Dear colleague,

One ratio of energies controls the A–E splitting of your methyl rotor. Take a rigid CH₃ group without spin-dependent forces,

H = −B d²/dφ² + (V₃/2)(1 − cos 3φ),

with torsion angle φ, rotational constant B and barrier V₃ ≥ 0.

Symmetry. A turn by 2π/3 permutes the protons cyclically. This even permutation leaves the total wavefunction unchanged. It multiplies the spin quartet by 1 and the two doublets by exp(±2πi/3). Their spatial partners therefore contain waves exp(imφ) with m = 3k + σ, k an integer: σ = 0 for A (I = 3/2), and σ = ±1 for the degenerate E pair (I = 1/2). Let Δₙ be the E energy minus the A energy in torsional level n, and Δ = Δ₀.

Dimensions. H contains two energies, so Δ/B depends on q = V₃/(9B) alone. With s = ∂ln Δ/∂ln V₃, it follows that ∂ln Δ/∂ln B = 1 − s.

Small V₃ or large B (q ≪ 1). The potential couples m to m ± 3 with matrix element −V₃/4. For m = 0, ±1, second-order perturbation theory gives the energies

ε = Bm² + V₃/2 + V₃²/[8B(4m² − 9)].

Hence

Δ ≈ B(1 − 9q²/10) = B − V₃²/(90B),  (1)

and s ≈ −9q²/5.

Large V₃ or small B (q ≫ 1). With x = 3φ/2, g = √q and λ = 4ε/(9B), the Schrödinger equation becomes ψ″ = (4g² sin²x − λ)ψ. A single-well solution u = w exp(2g cos x) obeys

w″ − 4g w′ sin x + (λ − 2g cos x)w = 0.

For the ground state, order g gives λ ≈ 2g and w ≈ sec(x/2). Setting λ = 2g + λ₁ and w = (1 + f/g) sec(x/2), the next order is

4f′ sin x = λ₁ + 1/4 + (1/2) tan²(x/2).

Regularity at x = 0, with f(0) = 0, fixes λ₁ = −1/4 and f = tan²(x/2)/16. At the barrier top, x = π/2, this gives −uu′ ≈ 4g[1 − 1/(8g)]. Laplace's method gives the norm over one well,

N = ∫u² dx ≈ exp(4g) √(π/(2g)) [1 + 3/(32g)].

To first order in tunnelling, the three wells have energies const − 2t cos(2πσ/3), where Herring's formula gives t = −(9B/2)uu′/N at the barrier top. Thus

Δ = 3t ≈ 54 √(2/π) B q^(3/4) exp(−4√q) [1 − 7/(32√q)],  (2)

and s ≈ −2√q + 3/4 + 7/(64√q).

Crossover. The harmonic quantum is ħω = 3√(BV₃), so V₃/ħω = √q. At q = 1 the barrier equals one quantum and the correction in (1) is of order unity; I take this as the crossover.

Level order. The A and E states have Bloch phases 0 and ±2π/3. By the oscillation theorem for periodic potentials, band n rises between phases 0 and π for even n and falls for odd n. Hence Δₙ has the sign (−1)ⁿ at every q. The free-rotor sequence begins B, −5B, 7B.

Numbers. For CH₃ in sodium acetate trihydrate take the given B = 0.655 meV. The barriers below are assumed, so the splittings are the model's. "Matrix" means diagonalising H with |k| ≤ 12. Energies are in meV.

V₃ | q | Δ, leading term | Δ, corrected | Δ, matrix
2 | 0.339 | 0.655 | 0.587 by (1) | 0.594
30 | 5.09 | 0.0115 | 0.0104 by (2) | 0.0103
60 | 10.2 | 4.62 × 10⁻⁴ | 4.30 × 10⁻⁴ by (2) | 4.28 × 10⁻⁴

The crossover lies at V₃ = 5.89 meV, where the matrix gives Δ = 0.535B. At V₃ = 30 meV it gives an inverted first excited pair, Δ₁ = −0.259 meV. At that barrier (2) yields s ≈ −3.7, so at fixed B a small relative error in your measured Δ becomes one 3.7 times smaller in V₃.

The matrix splitting is compared below with (2) and with its leading term, as V₃ varies at fixed B = 0.655 meV. Below the crossover at V₃ = 5.89 meV the high-barrier forms fail, and the matrix result levels off towards the free-rotor value B, as (1) predicts. Above it Δ falls steeply and both forms approach the matrix result, the corrected one sooner.

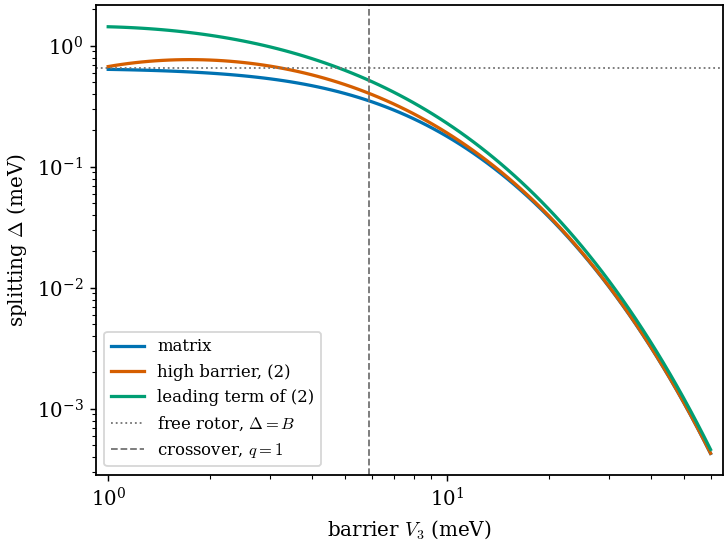

